# A charged cell in the Ewald sum: the background term and independence of $\alpha$

This guide derives the energy per cell of a periodic array of ions whose charges do not add up to zero, neutralised by a uniform background. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

- The lattice vectors are $\mathbf R$, the cell volume is $V$, and the reciprocal vectors $\mathbf G$ satisfy $e^{i\mathbf G\cdot\mathbf R}=1$.
- Point ions with charges $q_i$ sit at distinct positions $\mathbf r_i$ in each cell. Their sum is $Q=\sum_i q_i$, which may differ from zero.
- A uniform background of density $-Q/V$ makes each cell neutral.
- The surrounding medium is linear, isotropic and homogeneous, with relative permittivity $\varepsilon_r$. In SI units a charge $q$ then has the potential $kq/r$, with $k=1/(4\pi\varepsilon_0\varepsilon_r)$.
- The potential $\phi$ is periodic and obeys $\nabla^2\phi=-4\pi k\rho$, where $\rho$ contains ions and background.
- The energy per cell is half the sum of charge times potential, with each ion's own term $kq_i/r$ removed:

$$E=\frac12\sum_i q_i\phi'(\mathbf r_i)-\frac{Q}{2V}\int_V\phi\,d^3r,\qquad \phi'(\mathbf r_i)=\lim_{\mathbf r\to\mathbf r_i}\left[\phi(\mathbf r)-\frac{kq_i}{|\mathbf r-\mathbf r_i|}\right].$$

**Predict.** What happens to $E$ if a constant $c$ is added to $\phi$?

The first term changes by $+cQ/2$ and the second by $-cQ/2$, so $E$ stays the same. We may therefore choose the constant such that $\int_V\phi\,d^3r=0$. The second term then vanishes, leaving

$$E=\frac12\sum_i q_i\phi'(\mathbf r_i).$$

The background still acts, because it is part of the source of $\phi$.

## 2. Reduce the problem to one unit charge

Let $g$ be the periodic function with zero cell average that satisfies

$$\nabla^2 g=-4\pi\left[\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)-\frac1V\right].$$

These conditions determine $g$. The difference of two solutions is periodic and has zero Laplacian, so its Fourier coefficients obey $G^2c_{\mathbf G}=0$. Hence $c_{\mathbf G}=0$ for $\mathbf G\neq0$, and the zero average gives $c_0=0$.

By superposition, $\phi(\mathbf r)=k\sum_j q_j\,g(\mathbf r-\mathbf r_j)$: the point sources have the right charges, and the uniform parts add up to $-Q/V$.

## 3. Split the source with a Gaussian

Choose any $\alpha>0$ and define the normalised Gaussian

$$\gamma(r)=\frac{\alpha^3}{\pi^{3/2}}e^{-\alpha^2r^2}.$$

For a spherically symmetric function, $\nabla^2f=(rf)''/r$. Applied to $\operatorname{erf}(\alpha r)/r$, which is smooth at the origin, this gives

$$\nabla^2\frac{\operatorname{erf}(\alpha r)}r=\frac1r\frac{d^2}{dr^2}\operatorname{erf}(\alpha r)=-\frac{4\alpha^3}{\sqrt\pi}e^{-\alpha^2r^2}=-4\pi\gamma(r).$$

Since $\nabla^2(1/r)=-4\pi\delta(\mathbf r)$, subtraction yields

$$\nabla^2\frac{\operatorname{erfc}(\alpha r)}r=-4\pi\left[\delta(\mathbf r)-\gamma(r)\right].$$

Now sum over the lattice:

$$S(\mathbf r)=\sum_{\mathbf R}\frac{\operatorname{erfc}(\alpha|\mathbf r-\mathbf R|)}{|\mathbf r-\mathbf R|},\qquad \nabla^2S=-4\pi\sum_{\mathbf R}\left[\delta(\mathbf r-\mathbf R)-\gamma(|\mathbf r-\mathbf R|)\right].$$

The source of $S$ contains unwanted Gaussians. To cancel them we need their Fourier series.

## 4. The theta transformation

The function $\sum_{\mathbf R}e^{-\alpha^2|\mathbf r+\mathbf R|^2}$ is periodic. Its Fourier coefficient is an integral over one cell of a sum over cells, which is an integral over all space:

$$\frac1V\int e^{-\alpha^2r^2}e^{-i\mathbf G\cdot\mathbf r}d^3r=\frac{\pi^{3/2}}{V\alpha^3}e^{-G^2/4\alpha^2}.$$

The integral is a product of three one-dimensional Gaussian integrals. The function is smooth, so its Fourier series converges to it:

$$\sum_{\mathbf R}e^{-\alpha^2|\mathbf r+\mathbf R|^2}=\frac{\pi^{3/2}}{V\alpha^3}\sum_{\mathbf G}e^{-G^2/4\alpha^2}e^{i\mathbf G\cdot\mathbf r}.$$

Multiplication by $\alpha^3/\pi^{3/2}$ gives the Gaussian density:

$$\sum_{\mathbf R}\gamma(|\mathbf r-\mathbf R|)=\frac1V\sum_{\mathbf G}e^{-G^2/4\alpha^2}\cos(\mathbf G\cdot\mathbf r).$$

The cosine appears because $\mathbf G$ and $-\mathbf G$ have equal coefficients.

**Predict.** Which function has the $\mathbf G\neq0$ part of this density as its source?

Each wave must be divided by $G^2$ and multiplied by $4\pi$:

$$L(\mathbf r)=\frac{4\pi}{V}\sum_{\mathbf G\neq0}\frac{e^{-G^2/4\alpha^2}}{G^2}\cos(\mathbf G\cdot\mathbf r).$$

The $\mathbf G=0$ part of the Gaussian density is $1/V$. Therefore $S+L$ has the source $\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)-1/V$, as required of $g$. What remains is the constant.

## 5. Fix the constant by the cell average

**Predict.** Does $S+L$ have zero cell average?

$L$ does, because it contains no $\mathbf G=0$ wave. $S$ is a sum of positive functions, so its average is positive. The translated cells fill space, and hence

$$\langle S\rangle=\frac1V\int\frac{\operatorname{erfc}(\alpha r)}r\,d^3r=\frac{4\pi}V\int_0^\infty r\operatorname{erfc}(\alpha r)\,dr.$$

Integrate by parts. The boundary terms vanish, leaving

$$\int_0^\infty r\operatorname{erfc}(\alpha r)\,dr=\frac{\alpha}{\sqrt\pi}\int_0^\infty r^2e^{-\alpha^2r^2}dr=\frac{\alpha}{\sqrt\pi}\,\frac{\sqrt\pi}{4\alpha^3}=\frac1{4\alpha^2}.$$

So $\langle S\rangle=\pi/(V\alpha^2)$, and the function with zero average is

$$g(\mathbf r)=S(\mathbf r)+L(\mathbf r)-\frac{\pi}{V\alpha^2}.$$

In $\phi$, the constants of all ions add up to $-\pi kQ/(V\alpha^2)$.

The same constant can be read from the reciprocal kernel. For small $G$,

$$\frac{4\pi}{V}\frac{e^{-G^2/4\alpha^2}}{G^2}=\frac{4\pi}{VG^2}-\frac{\pi}{V\alpha^2}+O(G^2).$$

The divergent part belongs to the average charge density, which the background cancels. The finite remainder is the constant just found.

## 6. Assemble the energy

At the position of ion $i$, its own term $kq_i/r$ must be removed. In the function $S$ this leaves

$$\lim_{r\to0}\frac{\operatorname{erfc}(\alpha r)-1}{r}=-\lim_{r\to0}\frac{\operatorname{erf}(\alpha r)}r=-\frac{2\alpha}{\sqrt\pi}.$$

Write $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ and $F(\mathbf G)=\sum_jq_je^{i\mathbf G\cdot\mathbf r_j}$. Then $\sum_{ij}q_iq_j\cos(\mathbf G\cdot\mathbf r_{ij})=|F(\mathbf G)|^2$. Substituting $\phi'$ into the energy gives

$$\begin{aligned}E={}&\frac k2\sum_{i,j}\sum_{\mathbf R}{}^{'}q_iq_j\frac{\operatorname{erfc}(\alpha|\mathbf r_{ij}+\mathbf R|)}{|\mathbf r_{ij}+\mathbf R|}+\frac{2\pi k}V\sum_{\mathbf G\neq0}\frac{e^{-G^2/4\alpha^2}}{G^2}|F(\mathbf G)|^2\\&-\frac{k\alpha}{\sqrt\pi}\sum_iq_i^2-\frac{\pi kQ^2}{2V\alpha^2}.\end{aligned}$$

The prime omits $\mathbf R=0$ when $i=j$. The last term is the background term. It comes from $\frac12\sum_iq_i$ times the constant $-\pi kQ/(V\alpha^2)$.

## 7. Check that $\alpha$ drops out

The function $g$ was defined without $\alpha$, so $E$ cannot depend on it. Differentiation shows how the four terms cooperate. The lattice sums and their $\alpha$-derivatives converge uniformly on every closed interval of positive $\alpha$, because their terms have Gaussian decay. They may therefore be differentiated term by term.

**Real-space and self terms.** Use

$$\frac{d}{d\alpha}\frac{\operatorname{erfc}(\alpha r)}r=-\frac2{\sqrt\pi}e^{-\alpha^2r^2}.$$

The real-space term contributes $-(k/\sqrt\pi)\,q_iq_je^{-\alpha^2|\mathbf r_{ij}+\mathbf R|^2}$ for each allowed pair.

**Predict.** What does the derivative of the self term, $-(k/\sqrt\pi)\sum_iq_i^2$, add to this sum?

It supplies precisely the omitted terms with $i=j$ and $\mathbf R=0$, for which the exponential equals 1. The lattice sum is now complete, and the theta transformation applies:

$$-\frac k{\sqrt\pi}\sum_{i,j}q_iq_j\sum_{\mathbf R}e^{-\alpha^2|\mathbf r_{ij}+\mathbf R|^2}=-\frac{\pi k}{V\alpha^3}\sum_{\mathbf G}e^{-G^2/4\alpha^2}|F(\mathbf G)|^2.$$

**Reciprocal term.** The derivative of $e^{-G^2/4\alpha^2}$ is $G^2/(2\alpha^3)$ times itself, so this term contributes

$$+\frac{\pi k}{V\alpha^3}\sum_{\mathbf G\neq0}e^{-G^2/4\alpha^2}|F(\mathbf G)|^2.$$

**Predict.** What is left when these two results are added?

The $\mathbf G=0$ term is left. Since $F(0)=Q$, it equals $-\pi kQ^2/(V\alpha^3)$.

**Background term.** Its derivative is

$$\frac{d}{d\alpha}\left(-\frac{\pi kQ^2}{2V\alpha^2}\right)=+\frac{\pi kQ^2}{V\alpha^3}.$$

The total is therefore

$$\frac{dE}{d\alpha}=0.$$

If the background term were left out, the result would drift with $\alpha$ whenever $Q\neq0$.

## 8. Illustration: one Li⁺ ion in a cubic box

Consider a model gate oxide containing one Li⁺ ion per cubic cell of edge $\ell=$ 10 Å. The ion is a point charge $+e$, and the oxide is a uniform medium with an assumed relative permittivity of 4.

With $Q=e$, $V=\ell^3$ and $a=\alpha\ell$, write $\mathbf R=\ell\mathbf n$ and $\mathbf G=2\pi\mathbf m/\ell$, where $\mathbf n$ and $\mathbf m$ have integer components. The energy becomes

$$E=\frac{ke^2}{\ell}\left[\frac12\sum_{\mathbf n\neq0}\frac{\operatorname{erfc}(an)}n+\frac1{2\pi}\sum_{\mathbf m\neq0}\frac{e^{-\pi^2m^2/a^2}}{m^2}-\frac a{\sqrt\pi}-\frac\pi{2a^2}\right].$$

The prefactor is $ke^2/\ell=$ 0.3600 eV.

**Predict.** If $\alpha$ is increased, which rows of the table below change, and which total stays fixed?

The sums include all vectors with $n^2\le9$ and $m^2\le9$. Energies are in eV.

| Contribution | $\alpha=$ 0.15 Å⁻¹ | $\alpha=$ 0.22 Å⁻¹ |
|---|---:|---:|
| Real space | 0.0409 | 0.0020 |
| Reciprocal space | 0.0043 | 0.0509 |
| Self term | -0.3047 | -0.4468 |
| Sum without background term | -0.2594 | -0.3939 |
| Background term | -0.2513 | -0.1168 |
| **Total $E$** | -0.5107 | -0.5107 |

Every individual contribution changes, while the total stays fixed. For this model the electrostatic energy is -0.5107 eV per cell, relative to isolated ions in the same medium.

The plot below shows the total, the background term and the sum without it as functions of $\alpha$, for $\ell=$ 10 Å and $\varepsilon_r=$ 4. As $\alpha$ increases, the sum without the background term falls and the background term rises by the same amount, so the total is a horizontal line.

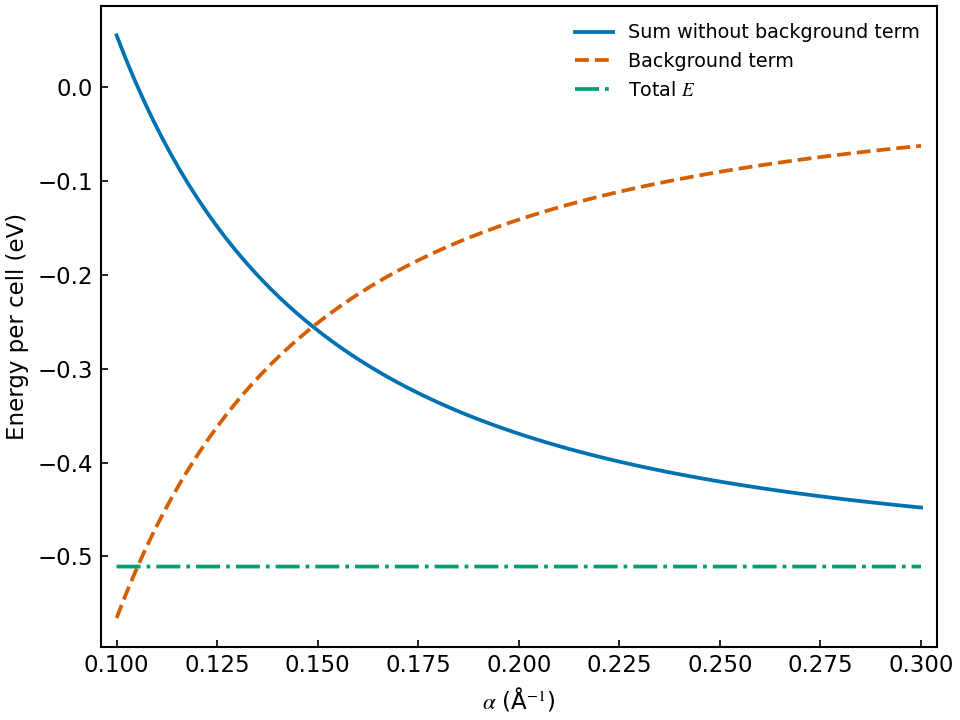

